\subsection*{Problem}

A cantilever of length $L$, width $w$, thickness $t$ and Young's modulus $E$ is clamped parallel to a flat substrate, with a gap $g$ between its underside and the substrate. It has been pushed down until its tip touches, and the pushing force has then been removed. The tip is free to rotate, and the work of adhesion of the two surfaces is $W$ per unit area. Show that the beam frees itself if the peel number
\begin{equation}
N=\frac{3Et^3g^2}{8WL^4}
\label{eq:N}
\end{equation}
exceeds 1. Show that for $N<1$ an attraction of sufficiently short range holds the tip down. Find the detachment length, and evaluate it for a model of a polysilicon beam with hydrophilic oxide surfaces.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The cantilever is a linearly elastic Euler--Bernoulli beam with small slopes and undeformable cross sections. It is straight and free of stress when unloaded, and its bending stiffness is $B=Ewt^3/12$. The coordinate $x$ runs from the clamp, $x=0$, to the tip, $x=L$, and primes denote derivatives with respect to $x$. The local gap under the beam is $h(x)$, counted positive upward. The clamp is rigid, so $h(0)=g$ and $h'(0)=0$.

\item[P2.] The substrate is rigid, flat and frictionless, so $h\ge0$. Where $h=0$ it can push on the beam with normal forces. It exerts no concentrated couple and no axial force.

\item[P3.] The surfaces attract each other with a force per unit area $\sigma(h)\ge0$ that depends on the local gap. This function is bounded and piecewise continuous, and it vanishes for $h\ge\delta$, where the range $\delta$ is smaller than $g$. The interaction energy per unit area and the work of adhesion are
\begin{equation}
\phi(h)=-\int_h^{\infty}\sigma(z)\,dz,\qquad W=-\phi(0).
\label{eq:phi}
\end{equation}
Thus $d\phi/dh=\sigma$ and $\phi(g)=0$. The attraction and the contact forces are the sole loads along the beam.

\item[P4.] From Step 6 on, the attraction is constant within its range: $\sigma=W/\delta$ for $0\le h<\delta$, with $\delta\le g/2$. Then $\phi(h)=-W(1-h/\delta)$ within the range. Steps 1 to 5 do not use this premise.

\item[P5.] The motion is damped, so that the beam comes to rest in a static equilibrium. An equilibrium is called stable if small admissible changes of shape raise the energy.
\end{enumerate}

\subsection*{Step 1. Equilibrium equation and tip conditions}

The energy is the sum of the bending energy and the interaction energy,
\begin{equation}
U[h]=\int_0^L\Big[\frac{B}{2}\,h''^2+w\,\phi(h)\Big]dx .
\label{eq:U}
\end{equation}
Consider first a beam with $h>0$ for $x<L$, so that contact, if there is any, is at the tip. Change $h$ by a small function $v(x)$ with $v(0)=v'(0)=0$. Two integrations by parts give the first variation
\begin{equation}
U_1=\int_0^L\big[Bh''''+w\sigma(h)\big]v\,dx+Bh''(L)\,v'(L)-Bh'''(L)\,v(L).
\label{eq:U1}
\end{equation}
In equilibrium $U_1$ cannot be negative for any admissible $v$. In the interior $v$ may have either sign, so the bracket vanishes:
\begin{equation}
Bh''''=-q(x),\qquad q(x)=w\,\sigma\big(h(x)\big)\ge0 .
\label{eq:beam}
\end{equation}
Here $q$ is the downward load per unit length. Because the tip is free to rotate, $v'(L)$ may also have either sign, and its coefficient vanishes. The coefficient of $v(L)$ is the upward force $R$ that the substrate exerts on the tip:
\begin{equation}
h''(L)=0,\qquad R=-Bh'''(L).
\label{eq:tip}
\end{equation}
Write $h_L=h(L)$ for the height of the tip and $\theta=-h'(L)$ for its downward slope. If $h_L>0$, then $v(L)$ may have either sign and $R=0$. If $h_L=0$, then $v(L)\ge0$, and $U_1\ge0$ requires $R\ge0$. In that case $\theta\ge0$ as well, since a negative $\theta$ would put the beam below the substrate just before the tip. Tip contact therefore requires
\begin{equation}
R\ge0,\qquad \theta\ge0 .
\label{eq:signs}
\end{equation}

\subsection*{Step 2. The arc shape and the meaning of the peel number}

As a reference, take a beam without distributed load whose tip is held on the substrate by a downward point force $F$. Its profile is the cubic that satisfies $h(0)=g$, $h'(0)=0$, $h(L)=0$ and $h''(L)=0$:
\begin{equation}
h_{\mathrm{arc}}(x)=g\Big[1-\frac{x^2(3L-x)}{2L^3}\Big].
\label{eq:arc}
\end{equation}
Differentiation gives its tip slope, the holding force $F=Bh_{\mathrm{arc}}'''$ and the moment $M_{\mathrm{arc}}=-Bh_{\mathrm{arc}}''(0)$ at the clamp:
\begin{equation}
\theta_0=\frac{3g}{2L},\qquad F=\frac{3Bg}{L^3},\qquad M_{\mathrm{arc}}=\frac{3Bg}{L^2}.
\label{eq:arcvalues}
\end{equation}
With $B=Ewt^3/12$ and the definition \eqref{eq:N}, these quantities satisfy
\begin{equation}
F\theta_0=\frac{M_{\mathrm{arc}}^2}{2B}=\frac{9Bg^2}{2L^4}=\frac{3Ewt^3g^2}{8L^4}=wW\,N .
\label{eq:meaning}
\end{equation}
The peel number is thus the ratio of the elastic quantity $F\theta_0$, an energy per unit length, to the adhesion energy per unit length $wW$. The arc meets the substrate along a line and has no contact area. The force that holds it down has to come from the attraction across the narrow wedge next to the tip, which the following steps take into account.

\subsection*{Step 3. A first integral}

Equation \eqref{eq:beam} does not contain $x$ explicitly. Form the quantity
\begin{equation}
J=B\Big(h'h'''-\frac12h''^2\Big)+w\,\phi(h).
\label{eq:J}
\end{equation}
In its derivative the two terms $Bh''h'''$ cancel, which leaves
\begin{equation}
J'=h'\big[Bh''''+w\sigma(h)\big]=0 .
\end{equation}
Since $\sigma$ is bounded, $h'''$ is continuous, and $J$ does not jump where $\sigma$ does. Hence $J$ has the same value at both ends of the beam.

Let $M_0=-Bh''(0)$ be the moment at the clamp. There $h'=0$ and $\phi(g)=0$, so $J(0)=-M_0^2/(2B)$. At the tip, the conditions \eqref{eq:tip} and $h'(L)=-\theta$ give $J(L)=R\theta+w\phi(h_L)$. Equating the two values, we obtain
\begin{equation}
R\theta=-w\,\phi(h_L)-\frac{M_0^2}{2B}.
\label{eq:first}
\end{equation}
For a tip in contact, $-\phi(h_L)=W$. The shape of the function $\sigma(h)$ then enters the right side through $M_0$ alone.

\subsection*{Step 4. A lower bound on the clamp moment}

The bending moment $M(x)=-Bh''(x)$ obeys $M''=q$ by \eqref{eq:beam}, with $M(L)=0$ and $M'(L)=R$ by \eqref{eq:tip}. Integration from the tip gives
\begin{equation}
M(x)=\int_x^L(u-x)\,q(u)\,du-R\,(L-x),
\label{eq:M}
\end{equation}
and in particular
\begin{equation}
M_0=\int_0^L u\,q(u)\,du-RL .
\label{eq:M0}
\end{equation}
Two integrations of $h''=-M/B$ from the clamp give $B(g-h_L)=\int_0^L(L-x)M(x)\,dx$. Insert \eqref{eq:M}, interchange the order of integration, and use $\int_0^u(L-x)(u-x)\,dx=u^2(3L-u)/6$. The result is
\begin{equation}
B\,(g-h_L)=\int_0^L\frac{u^2(3L-u)}{6}\,q(u)\,du-\frac{RL^3}{3}.
\label{eq:defl}
\end{equation}
Now solve \eqref{eq:defl} for $RL$ and substitute in \eqref{eq:M0}. The load is then multiplied by $u-u^2(3L-u)/(2L^2)$, which factorises:
\begin{equation}
M_0=\frac{3B\,(g-h_L)}{L^2}+\int_0^L\frac{u(L-u)(2L-u)}{2L^2}\,q(u)\,du .
\label{eq:M0full}
\end{equation}
Each factor in the integrand is non-negative for $0\le u\le L$. Therefore $M_0\ge M_{\mathrm{arc}}(1-h_L/g)$. For $h_L<g$ both sides are positive and may be squared, and with \eqref{eq:meaning} this gives
\begin{equation}
\frac{M_0^2}{2B}\ge wW\,N\Big(1-\frac{h_L}{g}\Big)^2 .
\label{eq:bound}
\end{equation}

\subsection*{Step 5. No contact is possible for $N>1$}

\emph{Contact at the tip.} Put $h_L=0$ in \eqref{eq:first} and \eqref{eq:bound}. Together they give
\begin{equation}
R\theta\le wW\,(1-N).
\label{eq:key}
\end{equation}
By \eqref{eq:signs} the left side is non-negative. For $N>1$ the right side is negative, so no equilibrium with tip contact exists.

\emph{Contact before the tip.} Suppose instead that the contact point nearest the clamp lies at $x=s<L$. Since $h\ge0$ and $h'$ is continuous, $h(s)=h'(s)=0$. On $s<x<L$ the beam equation contains the contact forces in addition to $q$. Multiply it by $h$ and integrate from $s$ to $L$. The contact forces drop out, because they act where $h=0$. Two integrations by parts produce the boundary terms $B(hh'''-h'h'')$. These vanish at $s$, and they vanish at $L$ because $h''(L)=0$ and $Rh_L=0$. What remains is
\begin{equation}
B\int_s^L h''^2\,dx=-\int_s^L q\,h\,dx\le0 .
\end{equation}
It follows that $h''=0$ beyond $s$, so the beam lies flat there. By P2 the bending moment is continuous, and hence $h''(s)=0$.

The part $0\le x\le s$ is then a beam of length $s$ with a moment-free end on the substrate and with $\theta=0$. Steps 3 and 4 apply to it, and \eqref{eq:key} shows that its peel number, $N(L/s)^4$, is at most 1. Since $s<L$, this requires $N<1$.

For $N>1$ there is consequently no equilibrium that touches the substrate anywhere. This conclusion holds for every attraction allowed by P3.

\subsection*{Step 6. For $N>1$ the beam returns to the straight shape}

It remains to exclude a beam that has left the substrate but stays bent within the range of the attraction. Without contact $R=0$, and \eqref{eq:M} gives $M\ge0$. Then $h''\le0$ and $h'\le0$, so the tip is the lowest point. If $h_L\ge\delta$, the load vanishes along the whole beam, $M=0$, and the beam is straight.

If $0<h_L<\delta$, use the law P4 in \eqref{eq:first} with $R=0$, and combine it with \eqref{eq:bound}:
\begin{equation}
1-\frac{h_L}{\delta}\ge N\Big(1-\frac{h_L}{g}\Big)^2 .
\label{eq:hover}
\end{equation}
Because $\delta\le g/2$,
\begin{equation}
\Big(1-\frac{h_L}{g}\Big)^2\ge1-\frac{2h_L}{g}\ge1-\frac{h_L}{\delta}>0 ,
\end{equation}
and \eqref{eq:hover} requires $N\le1$. For $N>1$ the straight beam is therefore the sole equilibrium, and by P5 the cantilever comes to rest in it: the beam peels itself off.

\subsection*{Step 7. The tip is held for $N<1$}

We construct the contact state explicitly. Let the gap be smaller than $\delta$ on a zone $a<x\le L$ of length $c=L-a$. By P4 the load equals $q_0=wW/\delta$ on this zone and vanishes elsewhere. The solution of \eqref{eq:beam} that meets the clamp conditions and \eqref{eq:tip} is
\begin{equation}
h(x)=g-\frac{q_0c\,x^2(3L+3a-2x)}{12B}+\frac{R\,x^2(3L-x)}{6B}-\frac{q_0\,(x-a)_+^4}{24B},
\label{eq:profile}
\end{equation}
where $(x-a)_+$ equals $x-a$ for $x>a$ and zero otherwise. The unknowns $c$ and $R$ are fixed by $h(L)=0$ and $h(a)=\delta$. Introduce
\begin{equation}
\varepsilon=\frac{\delta}{g},\qquad \eta=\frac{c}{L},\qquad \rho=\frac{R}{F},\qquad
p=\frac{q_0L^4}{Bg}=\frac{9}{2N\varepsilon},
\label{eq:scaled}
\end{equation}
where the last equality follows from \eqref{eq:meaning}. The two conditions become
\begin{equation}
1+\rho=\frac{p\,\eta\,(8-6\eta+\eta^3)}{24},
\label{eq:c1}
\end{equation}
\begin{equation}
1-\varepsilon=\frac{p\,\eta\,(1-\eta)^2(4-\eta)}{12}-\frac{\rho\,(1-\eta)^2(2+\eta)}{2}.
\label{eq:c2}
\end{equation}
Insert $\rho$ from \eqref{eq:c1} in \eqref{eq:c2}. The terms without $p$ combine through $(1-\eta)^2(2+\eta)=2-3\eta+\eta^3$. Those with $p$ combine through $4(4-\eta)-(2+\eta)(8-6\eta+\eta^3)=\eta^2(6-2\eta-\eta^2)$. We obtain
\begin{equation}
\varepsilon=\frac{\eta\,(3-\eta^2)}{2}-\frac{p\,\eta^3(1-\eta)^2(6-2\eta-\eta^2)}{48}.
\label{eq:c3}
\end{equation}
To take the limit of short range at fixed $N$, set $\eta=\varepsilon\zeta$ and substitute $p$ from \eqref{eq:scaled}. Equations \eqref{eq:c3} and \eqref{eq:c1} then read
\begin{equation}
1=\frac{\zeta\,(3-\varepsilon^2\zeta^2)}{2}-\frac{3\varepsilon\zeta^3}{32N}\,(1-\varepsilon\zeta)^2(6-2\varepsilon\zeta-\varepsilon^2\zeta^2),
\label{eq:zeta}
\end{equation}
\begin{equation}
1+\rho=\frac{3\zeta\,(8-6\varepsilon\zeta+\varepsilon^3\zeta^3)}{16N}.
\label{eq:rho}
\end{equation}
At $\varepsilon=0$, equation \eqref{eq:zeta} has the root $\zeta=2/3$, and the derivative of its right side with respect to $\zeta$ is $3/2$. By the implicit function theorem a root $\zeta=2/3+O(\varepsilon)$ exists for all sufficiently small $\varepsilon$. Equation \eqref{eq:rho} then gives $1+\rho=1/N+O(\varepsilon)$. To leading order in $\varepsilon$, the zone length, the total attractive force and the reaction are
\begin{equation}
c=\frac{\delta}{\theta_0},\qquad q_0c=\frac{wW}{\theta_0}=\frac{F}{N},\qquad R=F\Big(\frac1N-1\Big).
\label{eq:limit}
\end{equation}
The wedge at the tip thus attracts with a force $wW/\theta_0$ that does not depend on the range. Of this force, the part $F$ keeps the beam bent and the remainder presses the tip on the substrate. The remainder is positive for $N<1$, as \eqref{eq:signs} demands.

The assumed position of the zone has still to be verified. From \eqref{eq:profile},
\begin{equation}
-h'(x)=\frac{x}{2B}\big[q_0c\,(L+a-x)-R\,(2L-x)\big]+\frac{q_0\,(x-a)_+^3}{6B}.
\label{eq:slope}
\end{equation}
As $\varepsilon\to0$ the square bracket tends to $F(2L-x)$, which is positive along the whole beam, and the last term is non-negative and tends to zero. For small $\varepsilon$ the gap therefore decreases monotonically from $g$ to $0$ and passes through $\delta$ at $x=a$, as assumed. The limiting slope is that of \eqref{eq:arc}, so the profile tends to the arc.

\subsection*{Step 8. Stability of the contact state}

By \eqref{eq:U1} and \eqref{eq:tip}, a change of shape that lifts the tip raises the energy in first order by $Rv(L)$, which is positive for $R>0$. For changes with $v(L)=0$ the first variation vanishes, and the second variation decides. Under P4 the function $\sigma(h)$ drops by $W/\delta$ at $h=\delta$, so $d\sigma/dh$ is a Dirac distribution of weight $-W/\delta$ there. The second variation of \eqref{eq:U} is then
\begin{equation}
U_2=B\int_0^Lv''^2\,dx-\frac{q_0\,v(a)^2}{|h'(a)|}.
\end{equation}
Since $v'(0)=0$, the Cauchy--Schwarz inequality gives $v'(x)^2\le L\int_0^Lv''^2\,dx$ at every point. Since $v(L)=0$, the value $|v(a)|$ is at most $c$ times the largest value of $|v'|$. Hence
\begin{equation}
U_2\ge(1-\Lambda)\,B\int_0^Lv''^2\,dx,\qquad \Lambda=\frac{q_0c^2L}{B\,|h'(a)|}.
\label{eq:Lambda}
\end{equation}
With \eqref{eq:limit} and $|h'(a)|\to\theta_0$, we find $\Lambda=4\varepsilon/(3N)$ to leading order. For fixed $N<1$ and sufficiently small $\varepsilon$ we have both $R>0$ and $\Lambda<1$, so the contact state is stable.

\subsection*{Step 9. The detachment length}

By Steps 5 and 6 the beam frees itself for $N>1$. By Steps 7 and 8 it has a stable state with the tip held down for each $N<1$, once $\delta/g$ is small enough. Under the premises P1 to P5 and in the limit $\delta/g\to0$, the boundary between the two cases is $N=1$. Solving \eqref{eq:N} for the length gives
\begin{equation}
\boxed{\,L_d=\Big(\frac{3Et^3g^2}{8W}\Big)^{1/4},\qquad N=\Big(\frac{L_d}{L}\Big)^4\,}
\label{eq:Ld}
\end{equation}
A cantilever shorter than $L_d$ peels itself off, and a longer one can stay attached at its tip. The width has cancelled, because the bending stiffness and the attraction are both proportional to it.

The correction for a finite range follows from the same solution. The reaction of the state of Step 7 vanishes when $\rho=0$. Then \eqref{eq:c1} gives $p=24/[\eta(8-6\eta+\eta^3)]$. Substitution in \eqref{eq:c3} and in $N=9/(2p\varepsilon)$ yields the peel number $N_r$ at release in parametric form:
\begin{equation}
\varepsilon=\frac{3\eta\,(2-\eta)^2}{8-6\eta+\eta^3},\qquad
N_r=\frac{(8-6\eta+\eta^3)^2}{16\,(2-\eta)^2}.
\label{eq:release}
\end{equation}
For small $\eta$ these are $\varepsilon=3\eta/2+O(\eta^2)$ and $N_r=1-\eta/2+O(\eta^2)$, so that $N_r=1-\varepsilon/3+O(\varepsilon^2)$. The length at which the reaction vanishes is therefore
\begin{equation}
L_r=L_d\,N_r^{-1/4}=L_d\Big[1+\frac{\delta}{12g}+O(\varepsilon^2)\Big].
\label{eq:Lr}
\end{equation}

\subsection*{Step 10. Numerical illustration}

The cantilever has a thickness of 2~$\mu$m and a gap of 2~$\mu$m. The polysilicon is modelled by an assumed modulus of 160~GPa, and the beam has an assumed width of 5~$\mu$m. The hydrophilic oxide surfaces are modelled by the law P4, with an assumed work of adhesion of 0.1~J/m$^2$ and an assumed range of 2~nm. The results below are those of this model.

The bending stiffness is 0.533~N\,$\mu$m$^2$, and the ratio $\varepsilon$ of range to gap is 0.001. Equation \eqref{eq:Ld} gives the detachment length
\begin{equation}
L_d=66.2~\mu\mathrm{m}.
\end{equation}
At this length the tip slope $\theta_0$ is 0.0453, and by \eqref{eq:limit} the attraction acts on a zone 44.1~nm long. The attractive force $wW/\theta_0$ and the holding force $F$ are both 11.0~$\mu$N. Solving \eqref{eq:release} for the assumed range puts $L_r$ above $L_d$ by 5.5~nm, in agreement with the first-order term of \eqref{eq:Lr}.

A beam of length 60~$\mu$m has the peel number 1.48. This exceeds 1, so the beam returns to the straight shape.

A beam of length 80~$\mu$m has the peel number 0.469. The root of \eqref{eq:zeta} is $\zeta=0.6669$, and the attractive force $q_0c$ is 13.3~$\mu$N, compared with a holding force $F$ of 6.25~$\mu$N. Equation \eqref{eq:rho} gives a positive reaction of 7.08~$\mu$N. The square bracket in \eqref{eq:slope}, which is linear in $x$, is positive at both ends of the beam, so the gap decreases monotonically as required. The number $\Lambda$ of \eqref{eq:Lambda} is 0.0028, which is below 1. This beam therefore stays attached at its tip in a stable equilibrium.

The holding force $F=3Bg/L^3$ falls with the length of the beam while the attractive force $wW/\theta_0$ rises in proportion to it, and the two curves cross at $L_d=66.2~\mu\mathrm{m}$. They are drawn in the limit of short range for the model above, with $B=0.533$~N\,$\mu$m$^2$, $g=2~\mu$m, $w=5~\mu$m and $W=0.1$~J/m$^2$. To the left of the crossing the attraction is too weak to keep the beam bent, and to the right its excess over $F$ is the reaction $R$ of \eqref{eq:limit}, with which the tip presses on the substrate.

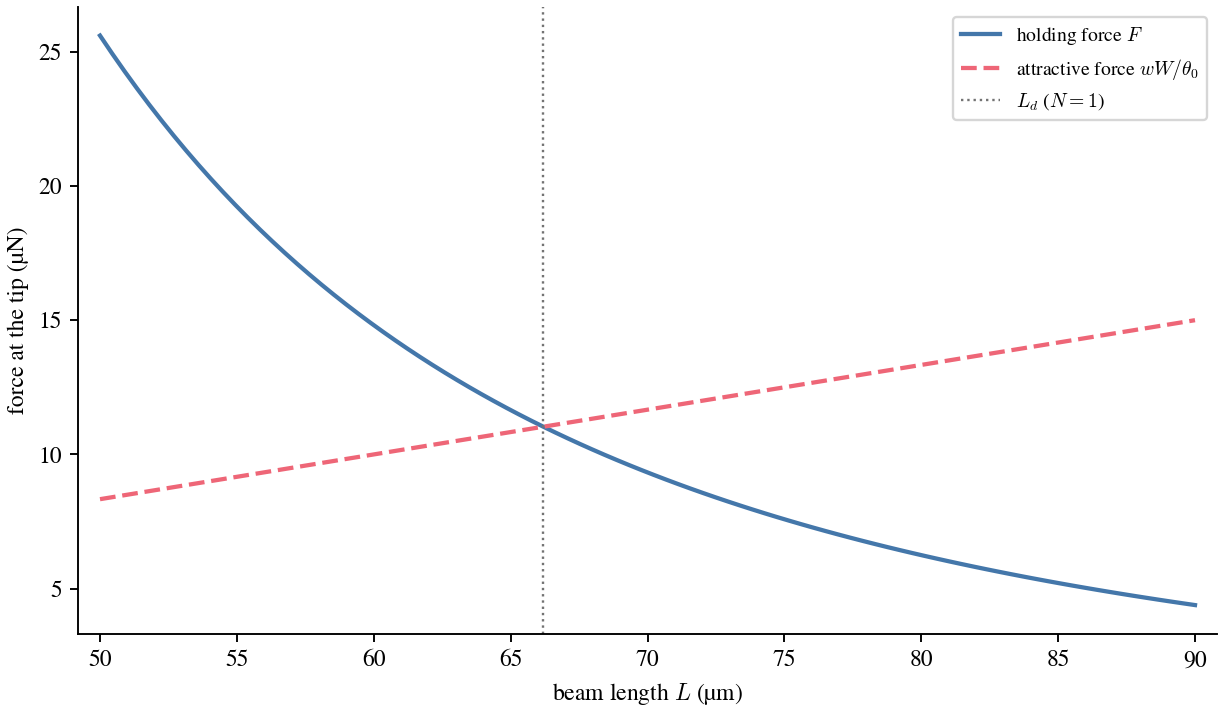

